\subsection*{Local potential and ground-state wavefunction}

\textbf{Statement.} Let $T+W+V$ and $T+W+V'$ act on the same $N$ particles, with real multiplicative potentials $V=\sum_i v(\mathbf r_i)$ and $V'=\sum_i v'(\mathbf r_i)$, finite almost everywhere. If $\Psi$ is an eigenstate of both, with eigenvalues $E$ and $E'$, and is nonzero almost everywhere, then
\begin{equation}
w(\mathbf r)\equiv v'(\mathbf r)-v(\mathbf r)=\frac{E'-E}{N}
\quad\text{almost everywhere.}
\end{equation}
Thus potentials that differ by more than a constant cannot share such a ground state.

\textbf{Question.} A hydrogenic ion has the ground state $\psi_Z=\sqrt{Z^3/\pi}\,e^{-Zr}$. The potential is changed while $\psi_Z$ is kept. How do the mean energy and its standard deviation $\sigma$ respond? Hartree atomic units and a fixed point nucleus are used, so $v=-Z/r$ and $E=-Z^2/2$.

\textbf{Prediction.} The deviation $\sigma$ vanishes if and only if $\psi_Z$ is an eigenstate of the new Hamiltonian. By the statement, this requires a constant $w$.
\begin{enumerate}
\item Add $c=0.2$ everywhere, at $Z=1$: the mean rises by $c$, and $\sigma=0$.
\item Raise $Z$ from 1 to 2: $w=-1/r$ is negative and not constant, so the mean falls and $\sigma>0$.
\item Lower $Z$ from 2 to 1: $w=+1/r$, so the mean rises. All lengths in $\psi_2$ are half those in $\psi_1$, so both effects have twice the size found in change 2.
\item Raise $Z$ from 1 to 1.1: $w$ is that of change 2 times 0.100, and so are both effects.
\item Add $c$ for $r<b=1$ alone, at $Z=1$: $w$ is constant in each region but not overall. The mean rises by less than $c$, and $\sigma>0$.
\end{enumerate}

\textbf{Proof of the statement.} Subtracting the two eigenvalue equations and dividing by $\Psi$ where it is nonzero gives
\begin{equation}
\sum_{i=1}^{N}w(\mathbf r_i)=E'-E
\quad\text{almost everywhere.}
\end{equation}
For $N=1$ this is the result. For $N>1$, fix $\mathbf r_2,\dots,\mathbf r_N$ at values for which the equation holds for almost every $\mathbf r_1$; Fubini's theorem supplies them. Then $w(\mathbf r_1)$ equals a constant $k$ almost everywhere. Inserting $w=k$ in the sum gives $Nk=E'-E$.

\textbf{Calculation.} Since $H'\psi_Z=(E+w)\psi_Z$, the mean shifts by $\langle w\rangle$, and $\sigma^2=\langle w^2\rangle-\langle w\rangle^2$. For a new charge $Z'$, $w=-(Z'-Z)/r$. The radial density $4Z^3r^2e^{-2Zr}$ gives $\langle r^{-1}\rangle=Z$ and $\langle r^{-2}\rangle=2Z^2$, hence
\begin{equation}
\langle w\rangle=-Z(Z'-Z),\qquad \sigma=Z\,|Z'-Z|.
\end{equation}
For change 5, the probability of $r<b$ at $Z=1$ is
\begin{equation}
p=1-(1+2b+2b^2)e^{-2b},
\end{equation}
so $\langle w\rangle=cp$ and $\sigma=c\sqrt{p(1-p)}$.

The deviation $\sigma$ peaks at $b=1.34$ bohr, where $p=\tfrac12$, and falls towards zero on both sides. It is plotted with the mean shift $\langle w\rangle$ against $b$ for change 5, at $Z=1$ and $c=0.2$ hartree. As $b$ grows, $\langle w\rangle$ approaches $c$, and the constant shift of change 1 is recovered.

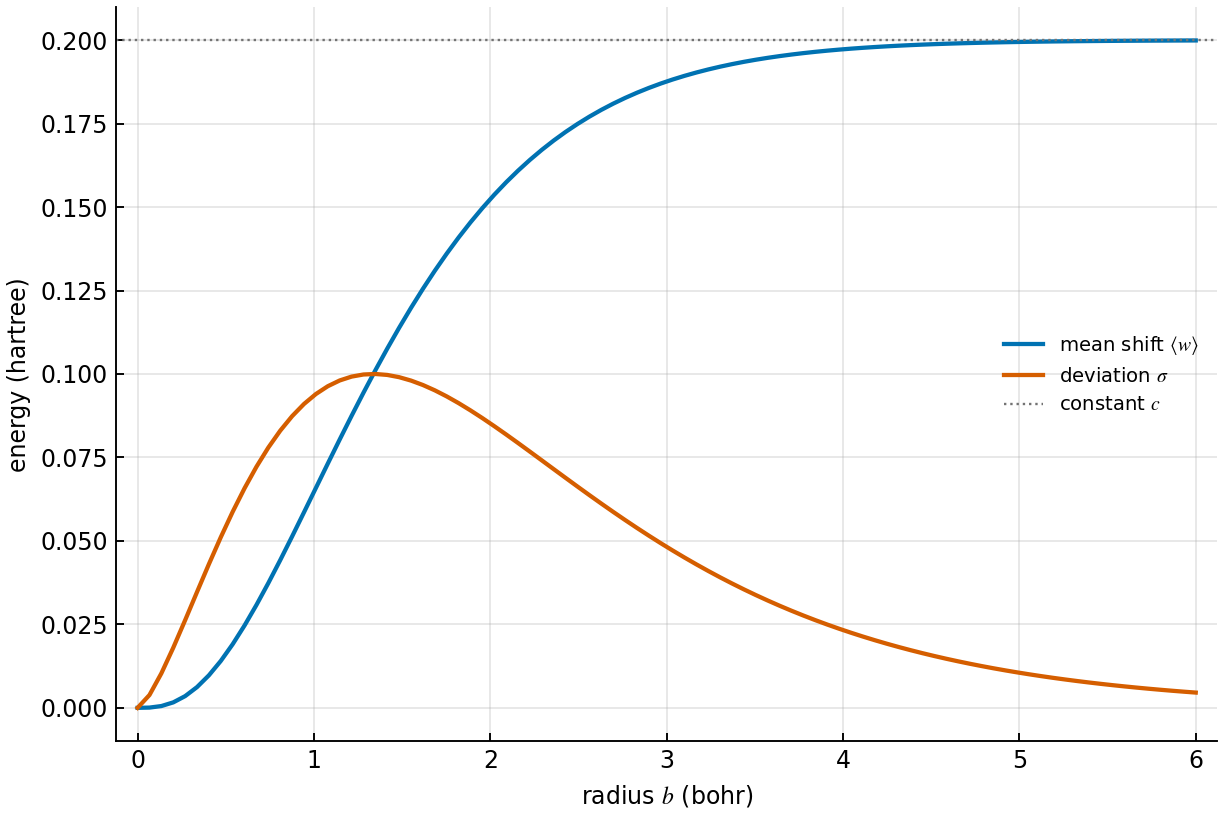

\begin{center}
\begin{tabular}{lcc}
Change & $\langle w\rangle$ (hartree) & $\sigma$ (hartree)\\ \hline
1. constant $c$ & 0.2 & 0\\
2. $Z$: 1 to 2 & −1 & 1\\
3. $Z$: 2 to 1 & 2 & 2\\
4. $Z$: 1 to 1.1 & −0.100 & 0.100\\
5. $c$ for $r<b$ & 0.0647 & 0.0935
\end{tabular}
\end{center}

The signs and ratios agree with the prediction. If the wavefunction is then allowed to relax to $\psi_{Z'}$, the energy falls by
\begin{equation}
E+\langle w\rangle-E'=\tfrac12(Z'-Z)^2,
\end{equation}
which is 0.500 hartree for changes 2 and 3 alike and 0.00500 hartree for change 4. It is positive whenever $Z'\ne Z$.